Dear colleague,

Suppose you change one thing in the shared memory of a graphics processor under your beam: its capacity, its clock, the moment of a read. Which way does the soft-error rate move, and how far? One product, the upset rate per cell times the arrival rate of critical bits times their mean residence time, answers this for each change below. I first derive it, then fix a baseline, then predict the sign by reasoning and the size by calculation.

## The result and its premises

Call a stored bit value *ACE* (required for architecturally correct execution) from the moment it is written until its last outcome-critical read. A flip in this interval reaches a critical read and counts as an error. A flip after the last critical read is harmless, even if the old value stays in its cell for a long time. A value with no critical read is never ACE.

The memory has $N$ bit cells. Take a run of duration $T$ that starts before the first critical value is written and ends no earlier than the last critical read. In this run $M$ critical values are written. Value $i$ arrives at time $w_i$ and has its last critical read at $r_i$. With $n(t)$ the number of ACE bits present at time $t$, each value adds 1 to $n$ during its own interval, so

$$\int_0^T n(t)\,dt=\sum_{i=1}^{M}(r_i-w_i)=M L ,$$

where $L$ is the mean ACE residence time, averaged over arriving values. The architectural vulnerability factor $A$ is the time-averaged fraction of cells that hold ACE bits. Dividing by $NT$ and writing $B=M/T$ for the mean arrival rate gives Little's law in the form

$$A=\frac{1}{NT}\int_0^T n(t)\,dt=\frac{B L}{N}.$$

The derivation uses no distribution of residence times and no regularity of arrivals. As a small check, let four values be ACE during the intervals 0 to 3, 1 to 2, 2 to 6 and 4 to 7, in a window from 0 to 8 in arbitrary time units. Integrating the occupancy gives a mean of 1.375 ACE bits, and the product $BL$ gives 1.375.

Now let each cell flip at the mean rate $\lambda$, independently of its position, its content and the time. Flips strike single cells and do not alter the schedule of reads and writes. The expected number of strikes on ACE bits in a run is $\lambda\int n\,dt$. I call the mean rate of such strikes the soft-error rate $R$:

$$R=A\,(\lambda N)=\lambda B L .$$

The bracket is the raw upset rate of the whole structure. The memory is taken to have no error correction.

For a change from unprimed to primed values, the two formulas give

$$\frac{A'}{A}=\frac{B'}{B}\,\frac{L'}{L}\,\frac{N}{N'},\qquad \frac{R'}{R}=\frac{\lambda'}{\lambda}\,\frac{B'}{B}\,\frac{L'}{L}.$$

Each question thus becomes: what does the change do to $\lambda$, $B$, $L$ and $N$, including any effect of $L$ on $B$?

## The baseline

I use a model kernel, and all its parameters are assumed. The shared memory holds 128 KiB, with 1 KiB equal to $2^{13}$ bits. Data pass through it in tiles of 16 KiB, and there are $k=$ 4 tile slots. A fraction $c=$ 0.75 of the bits in each tile is critical. I write $s$ for the number of bits in a tile.

All slots work in step. A tile is written at the start of a cycle, and its critical bits have their last critical read after $L=$ 600 ns. The slot then waits for a gap $G=$ 200 ns until the next tile is written. Writing itself is treated as instantaneous. One cycle lasts $L+G$, and a run contains 12500 cycles.

Each cycle brings $cks$ critical bits, so

$$B=\frac{cks}{L+G},\qquad A=\frac{cks}{N}\,\frac{L}{L+G}.$$

The second formula can be read directly: $cks/N$ is the fraction of cells given to critical data, and $L/(L+G)$ is the fraction of time in which those data still matter.

The arrival rate is 492 bits per ns, and $A=$ 0.281. For the beam I assume an upset rate per cell of $\lambda=$ 10⁻⁶ s⁻¹. The raw upset rate of the structure is then 1.05 s⁻¹, and the soft-error rate is 0.295 s⁻¹.

A second measure is useful when a change alters the speed of the kernel: the expected number of errors per processed tile, $\mu$. Since $k/(L+G)$ tiles are processed per unit time,

$$\mu=\frac{R\,(L+G)}{k}=\lambda c s L .$$

In the baseline $\mu$ is 5.90 × 10⁻⁸. The rate $R$ tells you how often an error occurs while the machine runs, and $\mu$ tells you what a fixed amount of work costs in errors.

Each change below starts again from this baseline. Whatever is not named stays fixed.

## Change 1: a stronger beam

**Question.** The upset rate per cell rises by a factor of 1.5. What happens to $A$ and $R$?

**Reasoning.** The beam does not write or read data. The ACE bits occupy the same cells for the same times, so $A$ stays put. Each of those bits is struck more often, so $R$ rises.

**Calculation.** With $B$, $L$ and $N$ fixed, $A'/A=1$ and $R'/R=\lambda'/\lambda=$ 1.5. The new soft-error rate is 0.442 s⁻¹. The errors per tile rise by the same factor, because the kernel's speed is unchanged.

## Change 2: twice the capacity

**Question.** The memory is replaced by one with $2N$ cells of the same kind. Does the larger target produce more errors?

**Reasoning.** If the kernel is left alone, the added cells hold no critical data. They collect flips, but those flips harm nothing. The vulnerability factor must fall, and the soft-error rate must stay the same.

**Calculation.** The product $BL$ is unchanged, so $A'/A=1/2$ and the new factor is 0.141. The raw upset rate doubles to 2.10 s⁻¹. Their product is again 0.295 s⁻¹. A halved $A$ is therefore no gain in reliability here.

The answer changes if the new space is put to work. Let the number of slots double as well, with $L$ and $G$ fixed. Then $B$ doubles, $A$ returns to its baseline value, and $R$ doubles. The kernel also processes twice as many tiles per unit time, so $\mu$ is unchanged.

## Change 3: a later last read

**Question.** The last critical read of each tile is delayed by $d=$ 100 ns. What does the delay cost?

**Reasoning.** Each critical bit is exposed for longer, so $A$ and $R$ should rise. The size depends on what happens to the next tile. If it arrives on the old schedule, the delay uses up part of the gap and the arrival rate is unchanged. If the gap is kept, the next tile arrives later, $B$ falls, and part of the increase is cancelled.

**Calculation, old schedule kept.** This requires $d\le G$, which holds here. With $B$ fixed,

$$\frac{A'}{A}=\frac{R'}{R}=1+\frac{d}{L},$$

which is an increase of 16.7 percent.

**Calculation, gap kept.** The cycle now lasts $L+d+G$, so

$$\frac{A'}{A}=\frac{R'}{R}=\frac{L+d}{L}\,\frac{L+G}{L+d+G}
=1+\frac{dG}{L\,(L+d+G)} .$$

The increase is 3.70 percent. It is smaller than on the old schedule by the factor $G/(L+d+G)$, which equals 0.222. The sign is still positive, because each slot spends a larger share of its cycle with live data. As $d$ grows without limit, that share tends to 1 and $A$ tends to $cks/N=$ 0.375.

The errors per tile tell a simpler story. In both versions $\mu=\lambda c s L$ rises by the factor $1+d/L$. Keeping the gap makes errors per second rise less because the kernel does less work per second. It gives no added protection to a tile.

With the old schedule kept, the soft-error rate rises much more steeply with the delay than with the gap kept. The figure shows $R'/R$ for both versions against $d$, from a baseline with $L=$ 600 ns and $G=$ 200 ns. At $d=G$, where the old schedule has no gap left, the increase is 33.3 percent on that schedule and 6.67 percent with the gap kept.

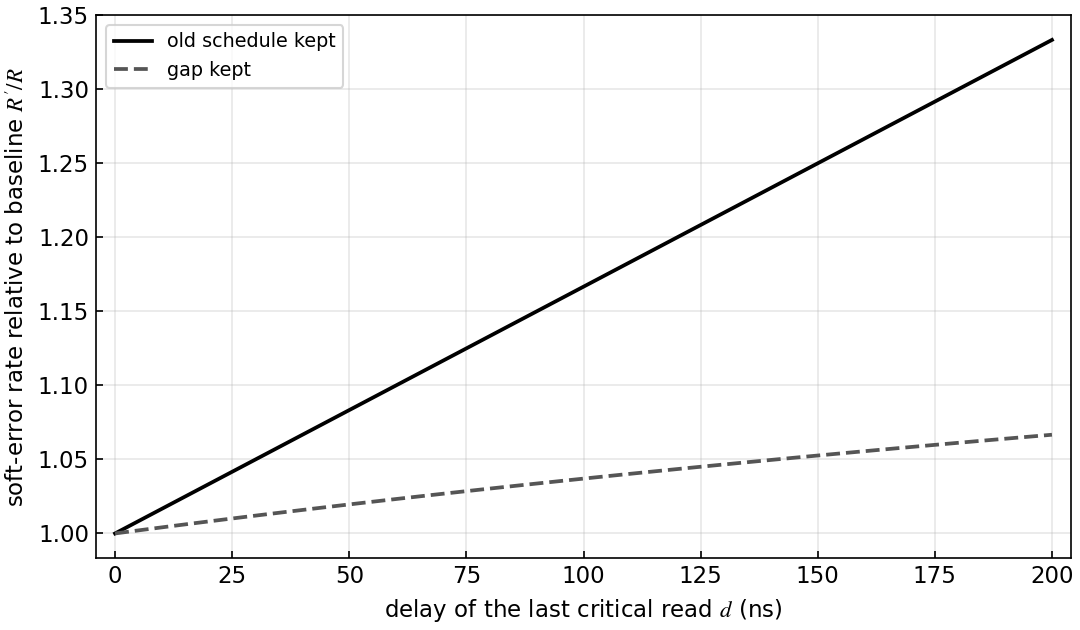

## Change 4: a faster clock

**Question.** The clock frequency rises by a factor $g=$ 1.25, while $\lambda$ stays fixed. Does the shorter residence time lower the soft-error rate?

**Reasoning.** First let both $L$ and $G$ be fixed numbers of clock cycles. Each tile is exposed for a shorter time, but tiles arrive more often in the same proportion. The two effects cancel in $A$ and $R$. A tile still gains, because its own exposure is shorter.

Now let the gap be set by an outer memory that keeps its own pace. The time with live data shrinks while the time without them does not. The live share of the cycle falls, and so do $A$ and $R$.

**Calculation.** In the first case $B'=gB$ and $L'=L/g$, so $A'/A=R'/R=1$. The errors per tile change by the factor $1/g=$ 0.800.

In the second case

$$\frac{B'}{B}=\frac{L+G}{L/g+G},\qquad \frac{L'}{L}=\frac1g,\qquad
\frac{A'}{A}=\frac{R'}{R}=\frac{L+G}{L+gG}.$$

The arrival rate rises by the factor 1.18, and the product changes by the factor 0.941. The reduction is 5.88 percent. The errors per tile again change by $1/g$, since $\mu$ contains $L$ but not $G$.

## Change 5: a small table that stays

**Question.** A table of coefficients is added to the shared memory. It has an assumed size of 8 KiB, and all its bits are critical. It is written once at the start of the run and last read at the end. Can so few writes matter?

**Reasoning.** The table adds almost nothing to the count of arrivals, but each of its bits stays for the whole run. Little's law weighs an arrival by its residence time. The direct view is clearer still: the table's $q$ bits are ACE at every moment of the run, so they must add $q/N$ to $A$.

**Calculation.** The table contributes an arrival rate $q/T$ and a residence time $T$. The new averages are

$$B'=B+\frac qT,\qquad L'=\frac{BL+(q/T)\,T}{B+q/T},$$

and therefore

$$A'=\frac{B'L'}{N}=A+\frac qN,\qquad \frac{R'}{R}=1+\frac{q}{BL}.$$

The table supplies a fraction 1.33 × 10⁻⁵ of the arriving critical bits. It nevertheless moves the mean residence time from 600 ns to 733 ns, and $A$ from 0.281 to 0.344. The soft-error rate rises by 22.2 percent.

The median residence time does not move at all, since more than half of the arrivals still have the old value $L$. If you extract $L$ from a trace of reads and writes, you need the mean over all arriving critical bits, with the rare long-lived ones included.

## Change 6: a second load before the last read

**Question.** Let the critical reads of each tile have an assumed pattern: a first group ends $a=$ 100 ns after writing, and one final read follows at $L$. You now reload the tile from a correct copy outside the shared memory, at a time $b=$ 50 ns before the final read. This doubles the arrivals of critical bits. Does $A$ double?

**Reasoning.** No. The reload erases any flip that occurred since the first group of reads. During that interval the old values are no longer ACE, because their next event is an overwrite. The long wait drops out of the exposure, so $A$ and $R$ must fall although $B$ rises.

**Calculation.** Each original value is replaced by two arrivals. The first is ACE for $a$, the second for $b$. With the cycle time unchanged,

$$B'=2B,\qquad L'=\frac{a+b}{2},\qquad
\frac{A'}{A}=\frac{R'}{R}=\frac{a+b}{L}.$$

The factor is 0.250, a reduction of 75 percent.

The benefit comes from the unread interval between $a$ and $L-b$. Since the first group of reads ends no later than the reload, $a+b\le L$ and the factor cannot exceed 1. If critical reads continue right up to the reload, then $a=L-b$ and the factor equals 1: twice the arrivals, half the mean residence time, no gain.

## The predictions side by side

Each entry is the new value divided by the baseline value. For the table of coefficients, its errors are shared among the tiles of the run.

| Change | $A'/A$ | $R'/R$ | $\mu'/\mu$ |
|---|---|---|---|
| Stronger beam | 1 | 1.5 | 1.5 |
| Twice the capacity, same kernel | 1/2 | 1 | 1 |
| Twice the capacity and slots | 1 | 2 | 1 |
| Later last read, old schedule | 1.17 | 1.17 | 1.17 |
| Later last read, gap kept | 1.04 | 1.04 | 1.17 |
| Faster clock, all times scale | 1 | 1 | 0.800 |
| Faster clock, gap fixed | 0.941 | 0.941 | 0.800 |
| Table that stays | 1.22 | 1.22 | 1.22 |
| Second load | 0.250 | 0.250 | 0.250 |

## What this means for your beam time

The delayed read with the gap kept is a good test of how to normalise the counts. Let the flips be independent Poisson events, and let each strike on an ACE bit be recorded as one event. The recorded counts are then Poisson distributed, with variance equal to the mean.

Expose the baseline for a time $t$ and the changed kernel for the same time. If $R$ changes by the fraction $\delta$, the expected difference in counts is $\delta R t$, and its variance is $(2+\delta)Rt$. Asking for a difference of three standard deviations gives

$$t=\frac{9\,(2+\delta)}{\delta^{2}R}.$$

With $\delta=dG/[L(L+d+G)]$, this is 4.53 × 10⁴ s for each setting.

Now compare equal numbers of tiles instead. The expected counts are $Rt$ and $(1+d/L)Rt$, where $t$ is the baseline exposure. The same formula applies with $\delta=d/L$, and the baseline exposure becomes 2380 s. The changed kernel needs a longer exposure by the factor $(L+d+G)/(L+G)=$ 1.12 to process the same number of tiles.

So if you want to show that the later read makes each tile more vulnerable, record the number of completed tiles along with the errors, and compare errors per tile. The lower speed of the changed kernel then no longer hides most of the effect.